\section{Supply-voltage sensitivity of the upset rate}

The upset rate $R$ of a static memory cell depends on the supply voltage $V$ through the critical charge, the smallest collected charge that flips the cell. Under the premises stated below, the logarithmic slope of the rate is
\begin{equation}
\frac{d\ln R}{dV}=-\frac{1}{Q_s}\left[\frac{C}{2}+n\,k\,T\,(V-V_t)^{n-1}\right].
\label{eq:target}
\end{equation}
Here $C$ is the capacitance of the struck node, $T$ the duration of the collected current pulse, $V_t$ the threshold voltage of the restoring transistor, and $Q_s$ the mean charge per pulse. The constants $k$ and $n$ describe the restoring current. The derivation goes from the node voltage to the critical charge, from there to the rate, and then to the slope. Integrating the slope gives the change in rate when a memory is lowered to a standby voltage.

\subsection{The cell and its premises}

The cell consists of two cross-coupled inverters, and its access transistors are off. One storage node is high, at the supply voltage $V$, and the other is low, at zero. All voltages are measured from ground. A particle strike draws current out of the high node and lowers its voltage $v(t)$. Upsets that start at the low node are left out of the model. The following premises hold throughout.

\begin{enumerate}
\item The supply voltage is constant during a pulse, and $V>V_t>0$.
\item The high node has a constant capacitance $C$ to points of fixed potential.
\item The opposite inverter switches at once when $v$ reaches $V/2$. Until then its output stays at zero.
\item The pull-up transistor of the high node can deliver any current up to a limit $I_r$ while $v=V$. It delivers the full current $I_r$ while $V/2<v<V$.
\item The limit is $I_r=k(V-V_t)^n$ with constants $k>0$ and $n\geq 1$.
\item The strike current is a rectangular pulse of charge $Q$ and duration $T$. The duration is the same for all pulses.
\item Leakage currents at the node are zero. Each pulse begins after the node has recovered from the preceding one.
\end{enumerate}

The symbol $k$ is the transistor's current coefficient, with unit $\mathrm{A/V}^n$. It is not Boltzmann's constant, and $T$ is a time, not a temperature. The symbol $V_t$ denotes the magnitude of the p-channel threshold voltage.

The overdrive in premise 5 follows from the connections of the cell. The source of the pull-up transistor is at $V$ and its gate is tied to the low node, at zero. The source-to-gate voltage is therefore $V$, and the part above threshold is $V-V_t$. Premise 3 keeps this overdrive constant until the high node reaches the switching point. Premise 4 replaces the dependence of the transistor current on its drain voltage by one limiting value, so $k$ is an effective coefficient of the model.

\subsection{Node voltage during a pulse}

Let $i_p(t)$ be the current drawn out of the node by the strike and $i_r(t)$ the current delivered by the pull-up transistor. Charge conservation at the node gives
\begin{equation}
C\frac{dv}{dt}=i_r(t)-i_p(t),\qquad v(0)=V.
\label{eq:kcl}
\end{equation}
For the rectangular pulse, $i_p=Q/T$ for $0<t<T$ and zero afterwards. Two cases arise.

If $Q/T\leq I_r$, the pull-up transistor can supply the whole strike current while $v=V$. Then $i_r=i_p$, the right side of \eqref{eq:kcl} vanishes, and the node stays at $V$. The cell does not flip.

If $Q/T>I_r$, the pull-up transistor delivers its full current and the node falls. Integrating \eqref{eq:kcl} from zero to $t$ gives, as long as the switching point has not been reached,
\begin{equation}
v(t)=V-\frac{1}{C}\left(\frac{Q}{T}-I_r\right)t,\qquad 0\leq t\leq T.
\label{eq:ramp}
\end{equation}
The voltage falls steadily, so its lowest value occurs at the end of the pulse:
\begin{equation}
v(T)=V-\frac{Q-I_rT}{C}.
\label{eq:end}
\end{equation}
If this value lies above $V/2$, the opposite inverter has not switched. After the pulse the strike current is zero, and the pull-up transistor raises the node at the rate $I_r/C$ until it is back at $V$. The stored bit survives.

If the ramp reaches $V/2$ at or before $t=T$, the opposite inverter switches and its output rises to $V$. This turns off the pull-up transistor of the struck node and turns on the pull-down transistor. The pull-down transistor discharges the node, and any remaining strike current acts in the same direction. The cell settles in the opposite state.

\subsection{Critical charge}

The boundary between survival and upset is $v(T)=V/2$. Inserting \eqref{eq:end} gives
\begin{equation}
V-\frac{Q_c-I_rT}{C}=\frac{V}{2}.
\label{eq:boundary}
\end{equation}
Multiplying by $C$ and solving for $Q_c$ gives $Q_c=CV/2+I_rT$. With premise 5 this becomes
\begin{equation}
Q_c(V)=\frac{CV}{2}+kT(V-V_t)^n.
\label{eq:qc}
\end{equation}
The first term is the charge that must leave the capacitance to bring the node to the switching point. The second is the charge that the pull-up transistor delivers during the pulse. The strike has to remove both.

Since $CV/2>0$, equation \eqref{eq:qc} implies $Q_c>I_rT$. A critical pulse therefore belongs to the second case, as the use of \eqref{eq:end} requires. Because $v(T)$ decreases as $Q$ increases, every pulse with $Q\geq Q_c$ flips the cell and every pulse with $Q<Q_c$ leaves it intact.

The rectangular shape can be relaxed. Let $i_p(t)$ exceed $I_r$ throughout $0<t<T$ and vanish afterwards. Until switching, integration of \eqref{eq:kcl} gives
\begin{equation}
v(t)=V-\frac{1}{C}\int_0^t\left[i_p(t')-I_r\right]dt'.
\label{eq:shape}
\end{equation}
The integrand is positive, so the voltage again falls until $t=T$. At that time the integral equals $Q-I_rT$, where $Q$ is the area under the pulse. This reproduces \eqref{eq:end} and the same critical charge. A pulse whose current drops below $I_r$ before time $T$ does not meet this condition, because its lowest node voltage can occur before the pulse ends.

\subsection{From critical charge to upset rate}

The rate requires a distribution of collected charge. Let $g(q)\,dq$ be the mean number of pulses per unit time whose charge lies between $q$ and $q+dq$. The premise is an exponential distribution,
\begin{equation}
g(q)=\frac{R_0}{Q_s}e^{-q/Q_s},\qquad q\geq 0.
\label{eq:spectrum}
\end{equation}
Its integral over all charges is $R_0$, the total pulse rate at the node. The mean charge per pulse is
\begin{equation}
\frac{1}{R_0}\int_0^\infty q\,g(q)\,dq=Q_s,
\label{eq:mean}
\end{equation}
which gives $Q_s$ its meaning as a collection charge.

An upset occurs for each pulse with $q\geq Q_c$. Adding the rates of these pulses gives
\begin{equation}
R=\int_{Q_c}^{\infty}g(q)\,dq
=R_0\left[-e^{-q/Q_s}\right]_{Q_c}^{\infty}
=R_0e^{-Q_c/Q_s}.
\label{eq:rate}
\end{equation}
The rate counts upsets per cell and unit time. For a memory of identical cells, the number of cells multiplies $R_0$ and cancels from every ratio of rates.

\subsection{The logarithmic slope}

Taking the logarithm of \eqref{eq:rate}, with a fixed reference rate to make its argument dimensionless, gives
\begin{equation}
\ln R=\ln R_0-\frac{Q_c(V)}{Q_s}.
\label{eq:log}
\end{equation}
Now hold $R_0$, $Q_s$, $C$, $k$, $n$, $T$ and $V_t$ fixed while $V$ changes. The derivative of $\ln R_0$ vanishes, and
\begin{equation}
\frac{d\ln R}{dV}=-\frac{1}{Q_s}\frac{dQ_c}{dV}.
\label{eq:chain}
\end{equation}
The capacitive term of \eqref{eq:qc} has the derivative $C/2$. In the restoring term the inner derivative of $V-V_t$ is 1, so the power rule gives $nkT(V-V_t)^{n-1}$. Hence
\begin{equation}
\frac{dQ_c}{dV}=\frac{C}{2}+nkT(V-V_t)^{n-1}.
\label{eq:dqc}
\end{equation}
Substitution into \eqref{eq:chain} yields \eqref{eq:target}. Both terms in \eqref{eq:dqc} are positive, so the slope is negative and a lower supply voltage raises the upset rate.

It is convenient to give the size of the slope its own symbol:
\begin{equation}
S(V)=-\frac{d\ln R}{dV}
=\frac{1}{Q_s}\left[\frac{C}{2}+nkT(V-V_t)^{n-1}\right].
\label{eq:s}
\end{equation}
Its unit is $1/\mathrm{V}$, since each term in the bracket is a charge per volt. A second differentiation gives
\begin{equation}
\frac{dS}{dV}=\frac{n(n-1)kT}{Q_s}(V-V_t)^{n-2}.
\label{eq:curve}
\end{equation}
For $n=1$ the sensitivity is the same at every supply voltage above $V_t$. For $n>1$ it grows with $V$: a small voltage reduction then causes a larger relative change in rate at the high end of the supply range than at the low end.

\subsection{Capacitive and restoring contributions}

Equation \eqref{eq:s} separates into a part independent of pulse duration and a part proportional to it. The two parts are equal when $C/2=nkT(V-V_t)^{n-1}$, which defines the crossover duration
\begin{equation}
T_\times(V)=\frac{C}{2nk(V-V_t)^{n-1}}.
\label{eq:cross}
\end{equation}
For $T<T_\times$ the capacitive part of the sensitivity is larger. For $T>T_\times$ the restoring part is larger. When $n>1$, the crossover duration increases as the supply is lowered. The same pulse can therefore lie above the crossover at the operating voltage and below it in standby.

This comparison concerns the slope, not the critical charge itself. The restoring charge $kT(V-V_t)^n$ and its derivative differ by the factor $n/(V-V_t)$, whereas the capacitive charge and its derivative differ by the factor $1/V$. A term that is smaller in $Q_c$ can thus be the larger one in $S$.

\subsection{The role of a fixed collection charge}

The supply voltage also biases the collecting junction. To see what the fixed values of $R_0$ and $Q_s$ contribute to the result, let both be positive, differentiable functions of $V$ for the moment. A prime denotes $d/dV$. Applying the quotient rule to \eqref{eq:log} gives
\begin{equation}
\frac{d\ln R}{dV}
=\frac{R_0'}{R_0}-\frac{Q_c'}{Q_s}+\frac{Q_cQ_s'}{Q_s^2}.
\label{eq:general}
\end{equation}
Setting $R_0'=Q_s'=0$ recovers \eqref{eq:chain}. If $R_0$ is fixed but $Q_s$ changes, the last two terms combine into
\begin{equation}
\frac{d\ln R}{dV}
=-\frac{Q_c}{Q_s}\left(\frac{Q_c'}{Q_c}-\frac{Q_s'}{Q_s}\right).
\label{eq:relative}
\end{equation}
The sign is thus set by the relative growth of the two charges. A collection charge that rises with voltage weakens the fall of the upset rate with $V$.

Consider the case $Q_s\propto V$, for which $Q_s'/Q_s=1/V$. From \eqref{eq:qc} and \eqref{eq:dqc}, the capacitive terms cancel in
\begin{equation}
VQ_c'-Q_c=kT(V-V_t)^{n-1}\left[(n-1)V+V_t\right].
\label{eq:growth}
\end{equation}
The right side is positive for $n\geq1$ and $V_t>0$. Therefore $Q_c'/Q_c>1/V$, and the bracket in \eqref{eq:relative} is positive. Even with a collection charge proportional to the supply voltage, the modelled upset rate rises when the supply is lowered. From here on, $R_0$ and $Q_s$ are again fixed.

\subsection{A finite step to standby}

Let the operating voltage be $V_1$ and the standby voltage $V_2$, with $V_1>V_2>V_t$. The slope varies along this interval when $n>1$, so the rate ratio follows from integrating it:
\begin{equation}
G=\ln\frac{R(V_2)}{R(V_1)}
=\int_{V_2}^{V_1}S(V)\,dV
=\frac{Q_c(V_1)-Q_c(V_2)}{Q_s}.
\label{eq:g}
\end{equation}
Inserting \eqref{eq:qc} gives
\begin{equation}
G=\frac{1}{Q_s}\left\{\frac{C(V_1-V_2)}{2}
+kT\left[(V_1-V_t)^n-(V_2-V_t)^n\right]\right\}.
\label{eq:gfull}
\end{equation}
The standby rate is $e^G$ times the operating rate. The factor $R_0$ has cancelled, so the ratio does not require the absolute pulse rate.

The local slopes bound this result. For $n>1$, \eqref{eq:curve} shows that $S$ increases with $V$. Its values inside the interval lie between those at the ends, and integration gives
\begin{equation}
S(V_2)(V_1-V_2)<G<S(V_1)(V_1-V_2).
\label{eq:bounds}
\end{equation}
Extrapolating with the slope at the operating voltage overestimates the rise in rate. Extrapolating with the slope at the standby voltage underestimates it.

A memory may spend a fraction $f$ of its time in standby and the rest at $V_1$. Let the strikes arrive independently of the supply state, and let the transitions take no time. The time-averaged rate is then
\begin{equation}
\overline{R}=(1-f)R(V_1)+fR(V_2)
=R(V_1)\left[1+f\left(e^G-1\right)\right].
\label{eq:average}
\end{equation}
The average is taken over rates, because the expected number of upsets in each state is its rate multiplied by its duration.

\subsection{Numerical illustration: an SRAM lowered to standby}

A model SRAM operates at $V_1=1.2\ \mathrm{V}$ and is lowered to $V_2=0.8\ \mathrm{V}$ in standby. The assumed cell parameters are $C=2\ \mathrm{fF}$, $V_t=0.4\ \mathrm{V}$, $n=1.5$ and $k=50\ \mu\mathrm{A}/\mathrm{V}^{n}$. The assumed strike parameters are $T=20\ \mathrm{ps}$ and $Q_s=1.5\ \mathrm{fC}$. All parameters other than the supply voltage are the same in both states. Equations \eqref{eq:qc}, \eqref{eq:s} and \eqref{eq:cross} give the following values.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Operation & Standby \\
\hline
$V$ (V) & 1.2 & 0.8 \\
$I_r$ ($\mu$A) & 35.8 & 12.6 \\
$CV/2$ (fC) & 1.20 & 0.800 \\
$I_rT$ (fC) & 0.716 & 0.253 \\
$Q_c$ (fC) & 1.92 & 1.05 \\
$S$ (1/V) & 1.56 & 1.30 \\
$T_\times$ (ps) & 14.9 & 21.1 \\
\hline
\end{tabular}
\end{center}

The slope $d\ln R/dV$ is $-S$, so it equals $-1.56\ \mathrm{V}^{-1}$ in operation and $-1.30\ \mathrm{V}^{-1}$ in standby. The pulse duration exceeds the crossover duration at the operating voltage, where the restoring part of the sensitivity is the larger one. In standby it is shorter than the crossover duration, and the capacitive part is larger.

The restoring part of the sensitivity rises with supply voltage and crosses the constant capacitive part at $V=0.844\ \mathrm{V}$, between the standby and operating voltages. The figure shows both parts and their sum $S(V)$ for fixed $C=2\ \mathrm{fF}$, $V_t=0.4\ \mathrm{V}$, $n=1.5$, $k=50\ \mu\mathrm{A}/\mathrm{V}^{n}$, $T=20\ \mathrm{ps}$ and $Q_s=1.5\ \mathrm{fC}$.

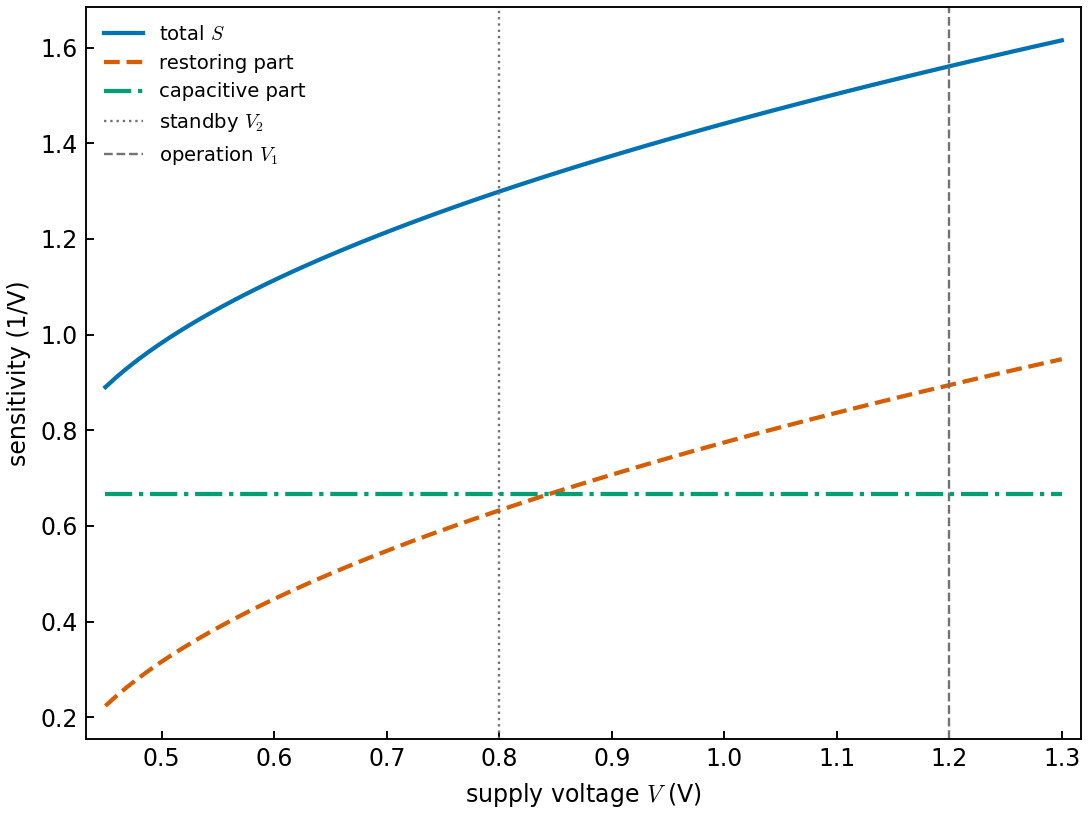

For the full voltage step, \eqref{eq:g} gives
\begin{equation}
G=\frac{1.92\ \mathrm{fC}-1.05\ \mathrm{fC}}{1.5\ \mathrm{fC}}=0.575,
\qquad
\frac{R(V_2)}{R(V_1)}=e^G=1.78.
\end{equation}
The bounds in \eqref{eq:bounds} place this ratio between 1.68 and 1.87. With an assumed standby fraction $f=0.9$, equation \eqref{eq:average} gives a time-averaged upset rate of 1.70 times the rate at the operating voltage.